# When is one big sphere really alone?

**Student:** I have a big hard sphere near a planar hard wall, in a fluid of small hard spheres. The recipe says

$$\beta W(h)=c_b^{(1)}(\infty)-c_b^{(1)}(h),\qquad h>0,$$

where $h$ is the gap between the sphere's surface and the wall, $c_b^{(1)}$ is the one-body direct correlation function of the big species, and $\beta=1/k_BT$. It also says "at vanishing big-particle density". Isn't that a formality? The potential distribution theorem holds at any density.

**Lecturer:** The theorem does. With $\zeta=e^{\beta\mu_b}/\Lambda_b^3$ and wall potential $V_b$ it reads

$$\rho_b(\mathbf r)=\zeta\,e^{-\beta V_b(\mathbf r)+c_b^{(1)}(\mathbf r)} .$$

Since $V_b=0$ for $h>0$, dividing by the bulk value $\rho_b$ gives, at any density,

$$c_b^{(1)}(\infty)-c_b^{(1)}(h)=-\ln\frac{\rho_b(h)}{\rho_b}\equiv\beta\Psi(h).$$

The assumption enters when you call $\Psi$ the depletion potential $W$. $W$ is the work of moving one big sphere through small ones. But $c_b^{(1)}$ is a functional of both density profiles, and its value describes a single big sphere when $\rho_b\to0$. Then you evaluate it on the small-sphere profile at the bare wall.

## Where the other big spheres come in

**Student:** So what is the first term I lose?

**Lecturer:** Keep the small spheres at fixed chemical potential, and let $n$ be the density of a pure small-sphere reservoir at that potential. Let $\Xi_N$ be the grand partition function of the small spheres with $N$ big ones held fixed, set to zero if big spheres overlap each other or the wall. Write $p_N=\Xi_N/\Xi_0$. The partition function of the mixture is then

$$\frac{\Xi}{\Xi_0}=1+\zeta\!\int\! d\mathbf r\,p_1(\mathbf r)+\frac{\zeta^2}{2}\!\int\! d\mathbf r\,d\mathbf r'\,p_2(\mathbf r,\mathbf r')+\dots$$

Taking the logarithm and differentiating with respect to a local fugacity gives

$$\rho_b(\mathbf r)=\zeta p_1(\mathbf r)+\zeta^2\!\int\! d\mathbf r'\,[p_2(\mathbf r,\mathbf r')-p_1(\mathbf r)p_1(\mathbf r')]+O(\zeta^3).$$

**Student:** The first term alone should give back the recipe.

**Lecturer:** It does: $e(\mathbf r)\equiv p_1(\mathbf r)/p_1(\infty)=e^{-\beta W}$ outside the wall, and $e=0$ where the big sphere would overlap it. For the second term define $F$ by $p_2=p_1(\mathbf r)p_1(\mathbf r')(1+F)$. It is an effective Mayer function of two big spheres, and I take its integral to converge. With $z=\zeta p_1(\infty)$,

$$\rho_b(\mathbf r)=z\,e(\mathbf r)\Big[1+z\!\int\! d\mathbf r'\,e(\mathbf r')F(\mathbf r,\mathbf r')\Big],\qquad \rho_b=z\Big[1+z\!\int\! d\mathbf r'\,F_\infty\Big],$$

both up to the next power of $z$, where $F_\infty$ is $F$ far from the wall. Divide, take the logarithm, and use $z=\rho_b+O(\rho_b^2)$:

$$\boxed{\;\beta\Psi(h)=\beta W(h)-\rho_bD(h)+O(\rho_b^2),\quad D=\int d\mathbf r'\,\big[e(\mathbf r')F(\mathbf r,\mathbf r')-F_\infty(|\mathbf r-\mathbf r'|)\big]\;}$$

**Student:** But adding big spheres also pushes small ones out of the bulk. Where is that?

**Lecturer:** Inside $p_1$ and $p_2$. Each $\Xi_N$ sums over all small-sphere numbers at fixed chemical potential, so the expelled spheres go to the reservoir. If you held the bulk small-sphere density fixed instead, $n$ would depend on $\rho_b$, and the linear coefficient would change.

## The bare crowding term

**Student:** Give me something I can picture before you put small spheres into $F$.

**Lecturer:** Set $n=0$. Then $e$ is a step at contact, and $F=-1$ for centres closer than the big diameter $\sigma_b$. What survives in $D$ is the part of a ball of radius $\sigma_b$ that lies beyond the contact plane of the centres:

$$D_0(h)=\frac{\pi}{3}(\sigma_b-h)^2(2\sigma_b+h),\qquad 0\le h\le\sigma_b .$$

With packing fraction $\eta_b=\pi\rho_b\sigma_b^3/6$, this gives $\rho_bD_0(0)=4\eta_b$.

**Student:** Positive, so the wall looks attractive with no depletant at all?

**Lecturer:** Yes. Near the wall, part of the region from which neighbours would exclude your sphere is already empty. You can check the factor. The contact theorem for a hard wall says $\rho_b(0)=\beta p$, and the second virial coefficient of hard spheres is $2\pi\sigma_b^3/3$. Hence $\rho_b(0)/\rho_b=1+4\eta_b+O(\eta_b^2)$, whose logarithm starts with the same $4\eta_b$.

## Putting the small spheres back

**Student:** My fluid has small spheres, though. Surely their attraction changes that number.

**Lecturer:** Let us work to first order in $n$. Let $\sigma_s$ be the small diameter, $s=\sigma_b/\sigma_s$, and $\eta_s=\pi n\sigma_s^3/6$. A big sphere excludes small centres from a ball of radius $(\sigma_b+\sigma_s)/2$. The function $p_1$ is the probability that this ball is empty, which is one minus the mean number of small centres in it, up to $O(n^2)$. The wall already excludes a layer of thickness $\sigma_s/2$, so the overlap counts in favour of the sphere:

$$-\beta W(h)=n\,v_w(h),\qquad v_w(h)=\frac{\pi}{6}(\sigma_s-h)^2(3\sigma_b+\sigma_s+2h),\quad 0\le h\le\sigma_s,$$

and zero for larger gaps. At contact this is the Asakura–Oosawa value $-\beta W(0)=\eta_s(3s+1)$.

**Student:** And two big spheres do the same to each other.

**Lecturer:** Right. For centre distance $r$ between $\sigma_b$ and $\sigma_b+\sigma_s$,

$$F=n\,v_p(r),\qquad v_p(r)=\frac{\pi}{12}(\sigma_b+\sigma_s-r)^2(2\sigma_b+2\sigma_s+r).$$

For $r<\sigma_b$, $F=-1$; beyond $\sigma_b+\sigma_s$ it vanishes at this order.

**Student:** I object. You used the bulk $F$ next to a wall. What if one region is excluded by both spheres and the wall?

**Lecturer:** Then that region would have to be subtracted from $v_p$. For $s>4$ there is none. Suppose a point in the wall's excluded layer were within $(\sigma_b+\sigma_s)/2$ of both big centres. Each centre lies at least $(\sigma_b-\sigma_s)/2$ above the point. Both therefore sit in a spherical cap, smaller than a hemisphere, whose base radius is at most

$$\sqrt{\tfrac14(\sigma_b+\sigma_s)^2-\tfrac14(\sigma_b-\sigma_s)^2}=\sqrt{\sigma_b\sigma_s}.$$

Two points in such a cap are at most $2\sqrt{\sigma_b\sigma_s}$ apart. For $s>4$ that is less than $\sigma_b$, so the big spheres would overlap.

**Student:** Fine. Then $D$ at contact?

**Lecturer:** Two terms of order $n$ appear. First, the wall's attraction puts extra big neighbours within range of the hard core:

$$A=\int_0^{\sigma_s}\!\pi(\sigma_b^2-h'^2)\,v_w(h')\,dh'=\frac{\pi^2\sigma_s^6}{6}\Big(s^3+\frac{s^2}{2}-\frac{s}{10}-\frac1{15}\Big).$$

Second, half of the attractive neighbours present in the bulk are missing, because the wall occupies their place:

$$B=2\pi\!\int_{\sigma_b}^{\sigma_b+\sigma_s}\! r^2v_p(r)\,dr=\frac{\pi^2\sigma_s^6}{6}\Big(s^3+\frac{5s^2}{4}+\frac s2+\frac1{12}\Big).$$

Both enter with a minus sign, $D(0)=2\pi\sigma_b^3/3-n(A+B)+O(n^2)$, so

$$\rho_bD(0)=\eta_b\,[\,4-K(s)\,\eta_s\,],\qquad K(s)=12+\frac{21}{2s}+\frac{12}{5s^2}+\frac1{10s^3}.$$

**Student:** So the depletant weakens the crowding effect rather than amplifying it.

**Lecturer:** At contact and to this order, yes. The apparent contact potential is

$$\beta\Psi(0)=-\eta_s(3s+1)-\eta_b\,[\,4-K(s)\,\eta_s\,],$$

without terms of order $\eta_s^2$ or $\eta_b^2$.

## How large is it?

**Student:** I still think you are worrying about nothing. Take $s=$ 5, $\eta_s=$ 0.01 and $\eta_b=$ 0.005. The reservoir's small-sphere density is 250 times the big-sphere density. That is dilute by any reasonable count.

**Lecturer:** Count volume, not particles. The correction contains $\rho_b\sigma_b^3$, and the number ratio hides a factor $s^3$. In the truncated formula your system gives:

| Contact quantity | Value |
|---|---|
| $\beta W(0)$, one big sphere | −0.160 |
| bare crowding, $-4\eta_b$ | −0.0200 |
| small-sphere part, $+K\eta_s\eta_b$ | 7.10 × 10⁻⁴ |
| total correction, $-\rho_bD(0)$ | −0.0193 |
| $\beta\Psi(0)$ | −0.179 |

The correction is 12.1 percent of the depletion potential at contact.

**Student:** More than a tenth. How dilute must I go to bring it down to one percent?

**Lecturer:** Set $\rho_bD(0)$ equal to one hundredth of $\eta_s(3s+1)$ and solve:

$$\eta_b=\frac{1}{100}\,\frac{\eta_s(3s+1)}{4-K(s)\,\eta_s}.$$

For your $s$ and $\eta_s$ this is 4.15 × 10⁻⁴. The bound scales with the strength of the depletion: to leading order in $\eta_s$, halving the depletant means halving the big-sphere packing too.

**Student:** At least the damage is confined to contact.

**Lecturer:** It isn't. To first order in $\eta_s$, $W$ vanishes once the gap exceeds $\sigma_s$. The crowding term reaches out to $\sigma_b$. For $\sigma_s\le h\le\sigma_b$, to leading order in $\eta_s$,

$$\beta\Psi(h)=-2\eta_b\Big(1-\frac h{\sigma_b}\Big)^2\Big(2+\frac h{\sigma_b}\Big).$$

At $h=\sigma_s$ that is −0.0141 for your packing. If you read it as depletion, you would assign the small spheres a range of $\sigma_b$ that their first-order potential does not have.

Between $h=\sigma_s$ and $h=\sigma_b$ the curve with crowding stays below zero, while the curve for one big sphere is already flat. The two curves are $\beta W(h)$ to first order in $\eta_s$ and $\beta W(h)-\rho_bD_0(h)$, which leaves out the small-sphere part of $D$. Both are drawn for your mixture, with $s=$ 5, $\eta_s=$ 0.01 and $\eta_b=$ 0.005 held fixed.

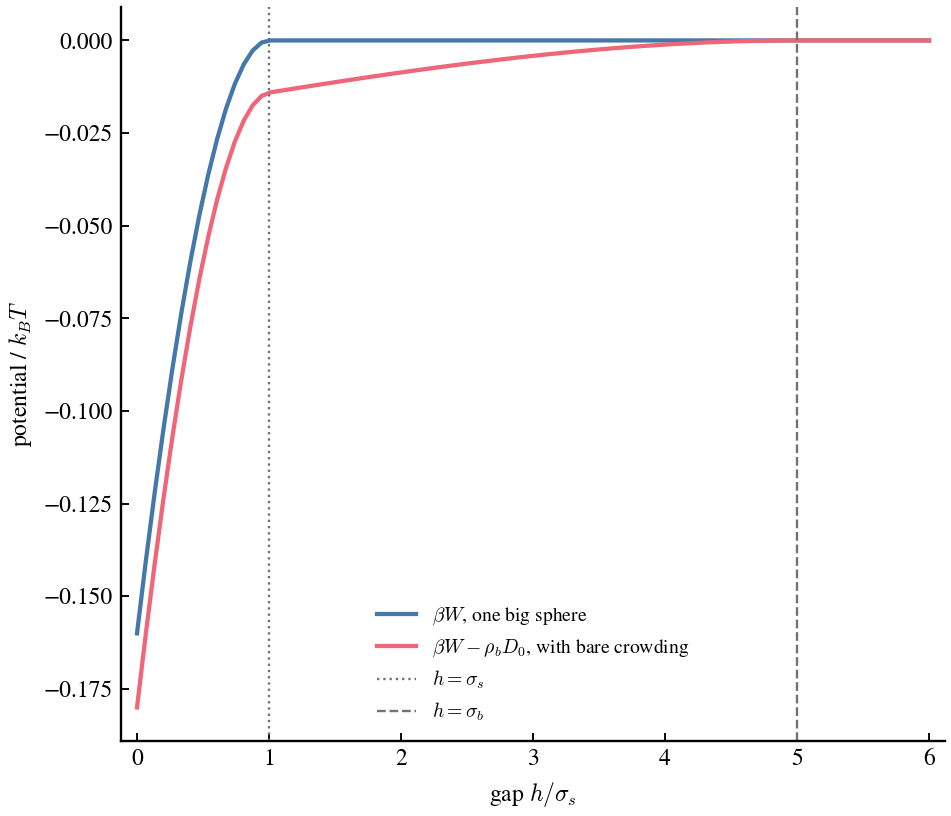

**Student:** Can I rescue data taken at finite $\eta_b$?

**Lecturer:** Use the linearity. Determine $\Psi$ at $\eta_b$ and at $\eta_b/2$, with the same small-sphere chemical potential. Then

$$2\Psi(h;\eta_b/2)-\Psi(h;\eta_b)=W(h)+O(\eta_b^2),$$

because the term in $D$ cancels. This step needs neither $s>4$ nor small $\eta_s$, just the expansion in $\rho_b$. The closed form for $\beta\Psi(0)$ needs all three premises: $s>4$, first order in $\eta_s$, and first order in $\eta_b$.